Finding the curvature of wafer distortion from five overlay marks

1. The exercise

A bonded and thinned wafer is to receive a via layer, exposed field by field. Each field may be given its own offset and its own scaling along x. The task is to find, from readings taken before correction, how strongly the buried pattern is bent in one field near the wafer edge, and what overlay error a linear correction must leave there.

Conventions. The coordinate x runs outwards from the wafer centre through the field centre. The displacement u is the position of a buried mark along x minus its design position, so that u > 0 means a shift outwards. The field has half-width h = 13 mm and full width f = 2h = 26 mm. Its centre lies at x₀ = 130 mm on a wafer of radius 150 mm, which puts the outer field edge 7.0 mm inside the wafer edge.

The following readings were made for this exercise and rounded to whole nanometres.

Mark 1, x − x₀ = -13.0 mm: u₁ = 53 nm
Mark 2, x − x₀ = -6.5 mm: u₂ = 167 nm
Mark 3, x − x₀ = 0 mm: u₃ = 316 nm
Mark 4, x − x₀ = 6.5 mm: u₄ = 493 nm
Mark 5, x − x₀ = 13.0 mm: u₅ = 697 nm

Each reading has a standard uncertainty σ = 2 nm, rounding included. The errors are taken as independent, with zero mean.

The model is a parabola that holds across the field:

u(x) = b + c (x − v)²

Here c is the curvature coefficient, v the position of the vertex and b the displacement at the vertex. The displacement does not depend on the second in-plane coordinate, so an average over the field is an average over its width.

Questions:
(a) What are c, v and b, and how uncertain are they?
(b) What rms error and what peak error remain after the best offset and scaling?
(c) The curvature may contribute a peak error of at most 10 nm. Does the full field meet this budget, and if not, into how many equal strips along x must it be divided, each with its own correction?

2. A coordinate that separates the parameters

Let t = (x − x₀)/h, which runs from −1 to 1 across the field, and let D = x₀ − v be the distance from the vertex to the field centre. Then x − v = D + h t, and the model becomes

u = A + B t + C t²

with

A = b + c D²
B = 2 c h D
C = c h²

All three coefficients are lengths. Solved for the original parameters, these relations give

c = C/h²
D = h B/(2C)
v = x₀ − D
b = A − B²/(4C)

An offset and a scaling can remove any function of the form constant + constant · t. They can therefore cancel A and B completely, whatever their size. The term C t² is what they cannot cancel, so question (b) depends on C alone.

3. What a linear correction leaves

Write the correction as (A + p) + (B + r) t. The error left in the field is

e(t) = C t² − p − r t

Least squares. The averages over the field are ⟨t⟩ = 0, ⟨t²⟩ = 1/3, ⟨t³⟩ = 0 and ⟨t⁴⟩ = 1/5. The mean square error is therefore

⟨e²⟩ = C²/5 − 2Cp/3 + p² + r²/3 = 4C²/45 + (p − C/3)² + r²/3

Both squares vanish for p = C/3 and r = 0, which leaves

rms = 2|C|/(3√5)

With C = c f²/4 this is

rms = |c| f²/(6√5)

The remaining error is C(t² − 1/3). Its largest magnitude lies at the field edges and equals 2|C|/3 = |c| f²/6.

Minimax. Now choose p and r to make the largest error as small as possible. For every choice of p and r,

e(1) + e(−1) − 2e(0) = 2C

The left side cannot exceed four times the largest |e|, so the largest |e| is at least |C|/2. The choice p = C/2, r = 0 gives e = C(t² − 1/2), which reaches |C|/2 at the centre and at both edges and exceeds it nowhere. The best possible peak error is thus

peak = |C|/2 = |c| f²/8

The two criteria call for the same scaling and for offsets that differ by C/6.

4. Estimating the coefficients

The marks sit at t = −1, −1/2, 0, 1/2, 1. The mean of t² over these five marks is 1/2. It is useful to write the parabola as

u = M + B t + C (t² − 1/2), with M = A + C/2

because the three functions 1, t and t² − 1/2 are mutually orthogonal on the marks: the sum of the product of any two of them over the five marks is zero. Each coefficient then follows from its own sum, independently of the other two.

For M, the least-squares estimate is the plain mean:

M = (u₁ + u₂ + u₃ + u₄ + u₅)/5 = 345.2 nm

For B, the sum of t² over the marks is 5/2, so

B = [2(u₅ − u₁) + (u₄ − u₂)]/5 = 322.8 nm

For C, the function t² − 1/2 takes the values 1/2, −1/4, −1/2, −1/4, 1/2, whose squares sum to 7/8. Hence

C = (2/7)(2u₁ − u₂ − 2u₃ − u₄ + 2u₅)

The bracket is 208 nm, which gives C = 59.4 nm. It follows that A = M − C/2 = 315.5 nm.

The weights in the bracket sum to zero, and so do the weights multiplied by t. An error common to all five readings therefore drops out of C, and so does an error proportional to t. A metrology tool with an unknown offset and an unknown scale error of this kind still yields the correct C.

5. How reading errors reach C and the forecast

Because C is a linear combination of independent readings, its variance is σ² divided by the sum of squares 7/8. The same rule applies to M and B:

σ_M = σ/√5
σ_B = σ √(2/5) = 1.3 nm
σ_C = σ √(8/7) = 2.1 nm

Orthogonality also makes the errors of M, B and C uncorrelated. The curvature coefficient is

c = C/h² = 0.352 nm/mm², with standard uncertainty 0.013 nm/mm²

where h is taken as known.

The forecasts for the corrected field are proportional to C and carry the same relative uncertainty, 3.6 percent:

Least-squares correction, rms: 17.7 ± 0.6 nm
Least-squares correction, peak at the edges: 39.6 ± 1.4 nm
Minimax correction, peak: 29.7 ± 1.1 nm

The figures after ± are one standard uncertainty.

Compared with the minimax correction, the least-squares correction leaves a smaller error in magnitude at the field centre but a larger one at the edges. The plot shows both remaining errors across the full field for C = 59.4 nm and h = 13 mm. The curves have the same shape and differ by a constant shift of C/6 = 9.9 nm, which gives the minimax error equal magnitudes at the centre and at both edges.

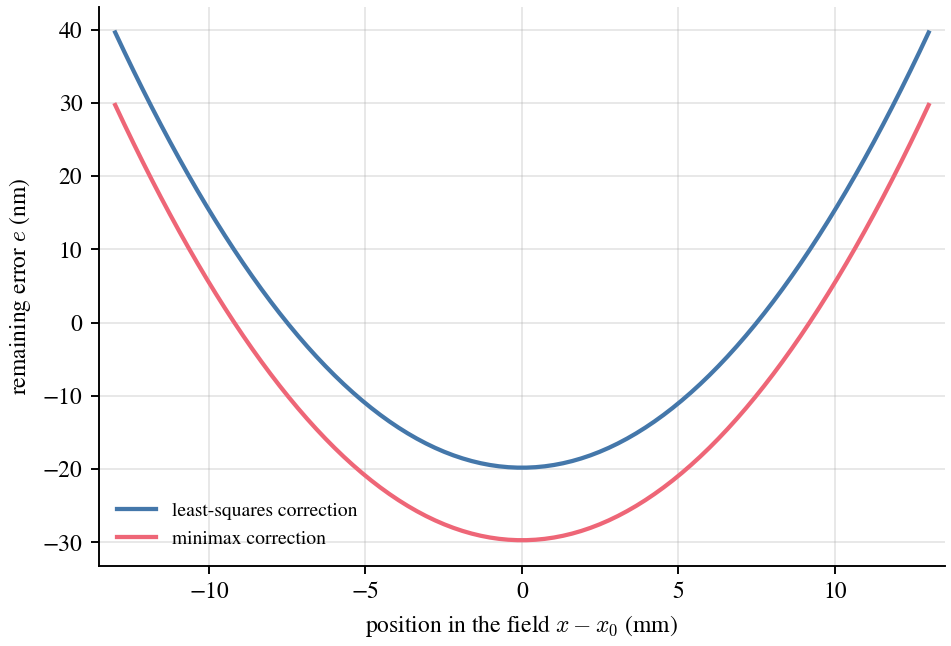

A single bad reading can be traced in the same way. An error δ at mark 1 or mark 5 changes C by 4δ/7, an error at mark 3 changes it by −4δ/7, and an error at mark 2 or mark 4 changes it by −2δ/7. The edge marks and the centre mark thus have twice the leverage of the other two.

A hand check uses these three marks alone. For a parabola, (u₁ + u₅)/2 − u₃ = C, and the readings give 59.0 nm. The variance of this estimate is σ²(1/4 + 1 + 1/4) = 3σ²/2, larger than the 8σ²/7 of the five-mark estimate. The weights of the two estimates differ by −1/14, 2/7, −3/7, 2/7, −1/14, whose squares sum to 5/14. The estimates should therefore differ by an amount of standard deviation σ√(5/14) = 1.2 nm. They differ by 0.43 nm, which is less than that.

6. Do the readings fit a parabola?

Three coefficients have been fitted to five readings, so two degrees of freedom remain for a test. Reading minus fitted parabola, in nm, is for marks 1 to 5:

0.9, -1.9, 0.5, 1.3, -0.7

Each is smaller in magnitude than σ. The sum of their squares divided by σ² is χ² = 1.73. If the reading errors are Gaussian, χ² with two degrees of freedom exceeds a value X with probability exp(−X/2), here 0.42. The readings give no ground for rejecting the parabola at the five percent level.

7. Where the vertex lies

The distance from the vertex to the field centre is

D = h B/(2C) = 35.3 mm

and the vertex lies at v = x₀ − D = 94.7 mm, outside the field on its inner side. D is a quotient, so its error is propagated to first order in the reading errors:

(σ_D/D)² = (σ_B/B)² + (σ_C/C)²

This gives σ_D = 1.3 mm. The relative uncertainty of B is 0.39 percent and that of C is 3.6 percent, so the curvature sets the uncertainty of the vertex position. With x₀ taken as known, v has the same uncertainty as D.

The displacement at the vertex is

b = A − B²/(4C) = -123 nm

To find its uncertainty, set q = D/h = B/(2C), here 2.72, and write b = M − C/2 − B²/(4C). The derivatives of b with respect to M, B and C are 1, −q and q² − 1/2. Since the three errors are uncorrelated,

σ_b² = σ² [1/5 + 2q²/5 + (8/7)(q² − 1/2)²]

The result is σ_b = 15 nm, or 7.6 times the uncertainty of one reading. The factor arises because b is an extrapolation to t = −q, and the last term grows as q⁴.

Is the distortion a parabola centred on the wafer? That would require v = 0, hence D = x₀ and B = 2C x₀/h. The combination T = B − 2C x₀/h would then be zero apart from reading errors. The readings give T = -866 nm, with σ_T = √(σ_B² + (2x₀/h)² σ_C²) = 43 nm. T lies more than ten standard uncertainties from zero, so within this model a parabola with its vertex at the wafer centre is excluded.

The position of the vertex has a meaning that rests on the model. Suppose a uniform wafer scaling m x is added to the displacement. The sum is still a parabola with the same c, but its vertex moves by −m/(2c). Readings in one field cannot tell such a scaling from a shifted vertex. The forecasts of section 5 are untouched by this ambiguity, since they contain C alone.

8. A correction computed from noisy readings

The forecasts in section 5 assume that the correction has exactly the best offset and scaling. In use it is computed from the readings and inherits their errors. Two ways of computing it are compared here.

Line through the marks. A straight line fitted to the five readings by least squares is M + B t. For error-free readings it leaves C(t² − 1/2), which is the minimax error of section 3. With these mark positions, an ordinary line fit therefore delivers the minimax correction. Its mean square error over the field is 7C²/60 from curvature. The errors of M and B add σ_M² + σ_B²/3 = σ²/3 on average.

Line for the whole field. The least-squares line over the continuous field has the offset A + C/3 = M − C/6 and the slope B. It leaves 4C²/45 from curvature. The errors of M, B and C add σ²(1/5 + 2/15 + 2/63) = 23σ²/63 on average.

The noise and curvature parts add without a cross term because the reading errors have zero mean. With the inferred C inserted, the expected rms errors are:

Line through the marks: 20.3 nm
Line for the whole field: 17.8 nm

The second method has less curvature error, by C²/36 in the mean square, and more noise, by 2σ²/63. It gives the smaller expected mean square when C² > 8σ²/7, that is, when |C| > σ_C. The C in this condition is the true coefficient. Its estimate is 28 times σ_C and, even when lowered by two standard uncertainties, exceeds σ_C, so the shift of C/6 = 9.9 nm pays if rms is the criterion. If the peak error from curvature is the criterion, the line through the marks is the one to use.

9. Meeting the peak budget

Divide the field into n equal strips along x, each with its own offset and scaling. The coefficient c is the same in every strip, and the strip width is f/n. The minimax result becomes

peak = |c| (f/n)²/8 = |C|/(2n²)

For n = 1 the peak is 29.7 nm. Even with C lowered by two standard uncertainties it is 27.6 nm, above the budget of 10 nm. For n = 2 the peak is 7.4 nm, and with C raised by two standard uncertainties it is 8.0 nm, below the budget. Two strips, each 13 mm wide, are sufficient for the curvature part of the error.

10. Answers

(a) c = 0.352 ± 0.013 nm/mm², v = 94.7 ± 1.3 mm, b = -123 ± 15 nm.

(b) The smallest rms error is |c| f²/(6√5) = 17.7 nm. The smallest peak error is |c| f²/8 = 29.7 nm. They belong to different offsets and cannot be had together.

(c) The full field misses the budget; two strips with separate corrections meet it.